# Complete positivity and the bound $T_2\le 2T_1$

**Conventions.** A two-level state is $\rho=\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)$ with $|\mathbf r|\le1$, and $\sigma_z|0\rangle=|0\rangle$, $\sigma_z|1\rangle=-|1\rangle$. In the frame rotating at the precession frequency, relaxation for a time $t\ge0$ acts as

$$\Phi_t:\ (x,y,z)\mapsto\big(bx,\ by,\ az+(1-a)\zeta\big),\qquad a=e^{-t/T_1},\quad b=e^{-t/T_2}.$$

Here $0<T_1,T_2<\infty$, and $\zeta\in[-1,1]$ is the equilibrium value of $z$. Returning to the laboratory frame composes $\Phi_t$ with a unitary rotation. Both the rotation and its inverse are completely positive (CP), so the change of frame does not affect whether the map is CP.

## Problem 1. The map on matrix units

Extend $\Phi_t$ linearly to all $2\times2$ matrices and find its action on $|i\rangle\langle j|$.

**Solution.** Linearity and the Bloch map give

$$\Phi_t(\mathbb 1)=\mathbb 1+(1-a)\zeta\,\sigma_z,\quad \Phi_t(\sigma_z)=a\sigma_z,\quad \Phi_t(\sigma_{x,y})=b\,\sigma_{x,y}.$$

Insert $|0\rangle\langle0|=\tfrac12(\mathbb 1+\sigma_z)$, $|1\rangle\langle1|=\tfrac12(\mathbb 1-\sigma_z)$ and $|0\rangle\langle1|=\tfrac12(\sigma_x+i\sigma_y)$. With $s=(1-a)\zeta$,

$$\Phi_t(|0\rangle\langle0|)=\tfrac12\,\mathrm{diag}(1+a+s,\ 1-a-s),$$
$$\Phi_t(|1\rangle\langle1|)=\tfrac12\,\mathrm{diag}(1-a+s,\ 1+a-s),$$
$$\Phi_t(|0\rangle\langle1|)=b\,|0\rangle\langle1|,\qquad \Phi_t(|1\rangle\langle0|)=b\,|1\rangle\langle0|.$$

The trace is preserved in each case.

## Problem 2. Complete positivity at one time

Find the condition on $a$, $b$ and $\zeta$ for $\Phi_t$ to be CP.

**Solution.** By Choi's theorem, a linear map on matrices of finite size is CP if and only if

$$C=\sum_{ij}|i\rangle\langle j|\otimes\Phi_t(|i\rangle\langle j|)$$

is positive semidefinite. In the order $|00\rangle,|01\rangle,|10\rangle,|11\rangle$, Problem 1 gives

$$C=\frac12\begin{pmatrix}1+a+s&0&0&2b\\0&(1-a)(1-\zeta)&0&0\\0&0&(1-a)(1+\zeta)&0\\2b&0&0&1+a-s\end{pmatrix}.$$

The two middle entries are eigenvalues, and they are nonnegative because $a\le1$ and $|\zeta|\le1$. The outer block has eigenvalues

$$\lambda_\pm=\tfrac12\Big[1+a\pm\sqrt{(1-a)^2\zeta^2+4b^2}\Big].$$

Since $\lambda_+>0$, the remaining condition is $\lambda_-\ge0$. Both sides of the corresponding inequality are nonnegative, so squaring gives an equivalent form:

$$\boxed{\,4b^2\le(1+a)^2-(1-a)^2\zeta^2\,}$$

## Problem 3. Complete positivity at all times

Show that $\Phi_t$ is CP for every $t\ge0$ if and only if $T_2\le2T_1$.

**Solution.** Define

$$D(t)=(1+a)^2-(1-a)^2\zeta^2-4b^2.$$

The map is CP at time $t$ exactly when $D(t)\ge0$.

*Necessity.* At $t=0$, $a=b=1$ and $D(0)=0$. The term with $\zeta$ is quadratic in $1-a$, so it does not contribute to the first derivative:

$$D'(0)=\frac{8}{T_2}-\frac{4}{T_1}.$$

If $D\ge0$ for all $t\ge0$, then $D'(0)\ge0$, hence $1/T_2\ge1/(2T_1)$.

*Sufficiency.* If $1/T_2\ge1/(2T_1)$, then $b^2=e^{-2t/T_2}\le e^{-t/T_1}=a$. Therefore

$$D(t)\ge(1+a)^2-(1-a)^2\zeta^2-4a=(1-a)^2(1-\zeta^2)\ge0.$$

Thus

$$\boxed{\,\Phi_t\ \text{CP for all }t\ge0\iff \frac1{T_2}\ge\frac1{2T_1}\iff T_2\le2T_1\,}$$

The bound does not depend on $\zeta$.

## Problem 4. Why one time does not suffice

Take $\zeta=0$ and $T_2=3T_1$, which violates the bound. At which times is $\Phi_t$ nevertheless CP?

**Solution.** For $\zeta=0$ the condition of Problem 2 is $2b\le1+a$. With $y=e^{-t/(3T_1)}$, $b=y$ and $a=y^3$, so it reads

$$y^3-2y+1=(y-1)(y^2+y-1)\ge0.$$

At $t=0$, $y=1$ and equality holds. For $t>0$, $0<y<1$, and the condition becomes $y^2+y-1\le0$, or $y\le(\sqrt5-1)/2$. Hence $\Phi_t$ is CP at $t=0$ and for

$$t\ge t_*=3T_1\ln\frac{1+\sqrt5}{2}.$$

Numerically, $t_*/T_1=$ 1.44. For $0<t<t_*$ the map is not CP.

When does a violation of $T_2\le2T_1$ show up in the map at a single time? The plot shows the eigenvalue $\lambda_-$ of Problem 2 against $t/T_1$ at $\zeta=0$, for one ratio $T_2/T_1$ below the bound, one at it and one above it. Only the curve for $T_2=3T_1$ dips below zero, directly after $t=0$, and it is positive again beyond $t_*$.

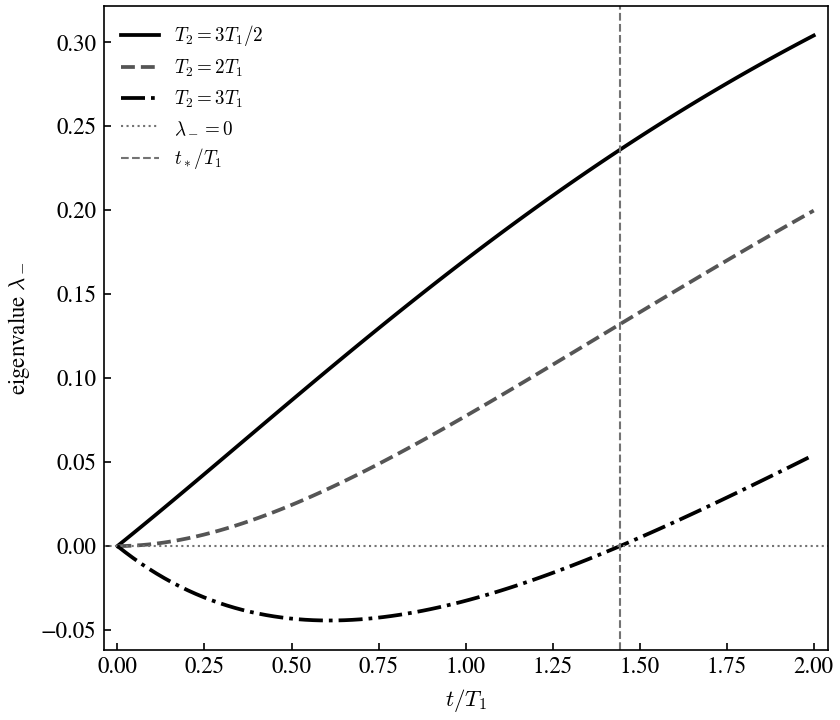

The maps obey $\Phi_t=(\Phi_{t/n})^n$. For $t\ge t_*$ and $n>t/t_*$, a CP map is therefore a product of maps that are not CP. A test at one late time cannot replace the condition at all times.

## Problem 5. What positivity alone demands

A trace-preserving map is positive if it sends every density matrix to a density matrix. Find the condition on $T_1/T_2$ for $\Phi_t$ to be positive at all $t\ge0$.

**Solution.** The Bloch vector obeys

$$\dot x=-\frac{x}{T_2},\quad \dot y=-\frac{y}{T_2},\quad \dot z=-\frac{z-\zeta}{T_1}.$$

This vector field is Lipschitz continuous. By Nagumo's theorem the closed unit ball is invariant if and only if $\mathbf r\cdot\dot{\mathbf r}\le0$ everywhere on its surface. There $x^2+y^2=1-z^2$. With $\kappa=T_1/T_2$ the condition becomes

$$q(z)=\kappa(1-z^2)+z^2-\zeta z\ge0\qquad(-1\le z\le1).$$

*Case $\kappa\ge\tfrac12$.* Using $|\zeta|\le1$,

$$q(z)\ge\tfrac12(1-z^2)+z^2-|z|=\tfrac12(1-|z|)^2\ge0.$$

*Case $\kappa<\tfrac12$.* The parabola has its minimum at $z_0=\zeta/[2(1-\kappa)]$, which lies inside the interval because $2(1-\kappa)>1$. Its value there is

$$q(z_0)=\kappa-\frac{\zeta^2}{4(1-\kappa)}.$$

It is nonnegative when $4\kappa(1-\kappa)\ge\zeta^2$. Solving for $\kappa$ and combining both cases,

$$\frac{T_1}{T_2}\ge\frac{1-\sqrt{1-\zeta^2}}2.$$

For $\zeta=0$ this places no upper bound on $T_2/T_1$. For $|\zeta|=1$ it coincides with $T_2\le2T_1$. For $|\zeta|<1$ positivity is strictly weaker than complete positivity.

## Problem 6. Rates that realise the bound

Let $|0\rangle$ be the upper level, and set $\sigma_-=|1\rangle\langle0|$, $\sigma_+=|0\rangle\langle1|$. Consider

$$\dot\rho=\gamma_\downarrow\Big(\sigma_-\rho\sigma_+-\tfrac12\{\sigma_+\sigma_-,\rho\}\Big)+\gamma_\uparrow\Big(\sigma_+\rho\sigma_--\tfrac12\{\sigma_-\sigma_+,\rho\}\Big)+\frac{\gamma_\varphi}{2}(\sigma_z\rho\sigma_z-\rho)$$

with nonnegative rates. Find $T_1$, $T_2$ and $\zeta$, and show that the bound can be reached.

**Solution.** The matrix elements obey

$$\dot\rho_{00}=\gamma_\uparrow\rho_{11}-\gamma_\downarrow\rho_{00},\qquad \dot\rho_{01}=-\Big(\frac{\gamma_\uparrow+\gamma_\downarrow}{2}+\gamma_\varphi\Big)\rho_{01}.$$

Since $z=\rho_{00}-\rho_{11}$ and $\rho_{00}+\rho_{11}=1$,

$$\dot z=(\gamma_\uparrow-\gamma_\downarrow)-(\gamma_\uparrow+\gamma_\downarrow)z.$$

For $\gamma_\uparrow+\gamma_\downarrow>0$, comparison with the Bloch equations gives

$$\frac1{T_1}=\gamma_\uparrow+\gamma_\downarrow,\qquad \zeta=\frac{\gamma_\uparrow-\gamma_\downarrow}{\gamma_\uparrow+\gamma_\downarrow},\qquad \frac1{T_2}=\frac1{2T_1}+\gamma_\varphi.$$

Conversely, any $T_1$, $\zeta\in[-1,1]$ and $T_2\le2T_1$ follow from the nonnegative rates

$$\gamma_\uparrow=\frac{1+\zeta}{2T_1},\qquad \gamma_\downarrow=\frac{1-\zeta}{2T_1},\qquad \gamma_\varphi=\frac1{T_2}-\frac1{2T_1}.$$

Equality $T_2=2T_1$ corresponds to $\gamma_\varphi=0$.

## Problem 7. A donor electron spin between 1 and 10 K

Model the electron spin of a phosphorus donor in silicon by $H=\tfrac12g\mu_BB\sigma_z$, with an assumed $g=$ 2 and a given field $B=$ 1.5 T. The nuclear spin is left out of the model. One-phonon emission and absorption have rates $\gamma_\downarrow=\Gamma_0(n+1)$ and $\gamma_\uparrow=\Gamma_0n$, where $n$ is the Bose occupation at the Zeeman energy. The rate $\Gamma_0=$ 1 s$^{-1}$ is assumed and independent of temperature. Find the largest $T_2$ allowed at three temperatures.

**Solution.** Let $X=g\mu_BB/(2k_BT)$. Then $n=1/(e^{2X}-1)$ and $2n+1=\coth X$. Problem 6 gives

$$T_1=\frac{\tanh X}{\Gamma_0},\qquad \zeta=-\tanh X,\qquad T_2\le\frac{2\tanh X}{\Gamma_0}.$$

Because $\sqrt{1-\zeta^2}=1/\cosh X$, positivity alone would require the weaker condition

$$\frac{T_2}{T_1}\le\frac{2}{1-1/\cosh X}.$$

| $T$ / K | $\zeta$ | $T_1$ / s | CP limit on $T_2$ / s | Positivity limit on $T_2/T_1$ |
|---|---|---|---|---|
| 1 | −0.765 | 0.765 | 1.53 | 5.62 |
| 4 | −0.247 | 0.247 | 0.493 | 64.7 |
| 10 | −0.100 | 0.100 | 0.201 | 396 |

The CP limit on the ratio $T_2/T_1$ is 2 in every row. The positivity limit on this ratio rises with temperature, since $\cosh X$ falls.

## Problem 8. A negative probability with a second donor

At 4 K, suppose that $T_2=3T_1$ is assigned to the donor spin of Problem 7. Show that this assignment passes the positivity test but fails for an entangled pair.

**Solution.** The ratio 3 lies below the positivity limit in the table, so every state of the single spin remains a density matrix. Now prepare this spin and the electron spin of a second donor in $(|00\rangle+|11\rangle)/\sqrt2$. The second donor's spin is the first tensor factor, and the model gives it no relaxation. After time $t$ the assigned map produces the joint matrix $C/2$, with $C$ from Problem 2.

At $t=T_1/2$ one has $a=e^{-1/2}$ and $b=e^{-1/6}$. The lowest eigenvalue of the joint matrix is

$$p_-=\frac{\lambda_-}{2}=\frac14\Big[1+a-\sqrt{(1-a)^2\zeta^2+4b^2}\Big],$$

which equals −0.0223. A projective measurement onto the corresponding normalised eigenvector would have this negative number as its probability. The assignment $T_2=3T_1$ is therefore inconsistent as a description of relaxation acting on one member of an entangled pair.

## Problem 9. From a coherence time to a temperature limit

A design for the same model spin requires $T_2=$ 0.3 s, a given target. Up to what temperature does complete positivity permit it, and what pure dephasing rate is compatible with it at 4 K?

**Solution.** The bound requires $\Gamma_0T_2/2\le\tanh X$. Here $\Gamma_0T_2/2<1$, and $\tanh X$ decreases as $T$ rises, so the condition is $T\le T_{\max}$ with

$$T_{\max}=\frac{g\mu_BB}{2k_B\,\mathrm{artanh}(\Gamma_0T_2/2)}.$$

This gives $T_{\max}=$ 6.67 K. Above this temperature the target exceeds $2T_1$, and no nonnegative dephasing rate can produce it.

At 4 K the target is allowed, and it fixes

$$\gamma_\varphi=\frac1{T_2}-\frac1{2T_1},$$

which is 1.31 s$^{-1}$. A larger pure dephasing rate would make $T_2$ shorter than the target. At $T_{\max}$ the permitted pure dephasing rate is zero, and the target equals $2T_1$.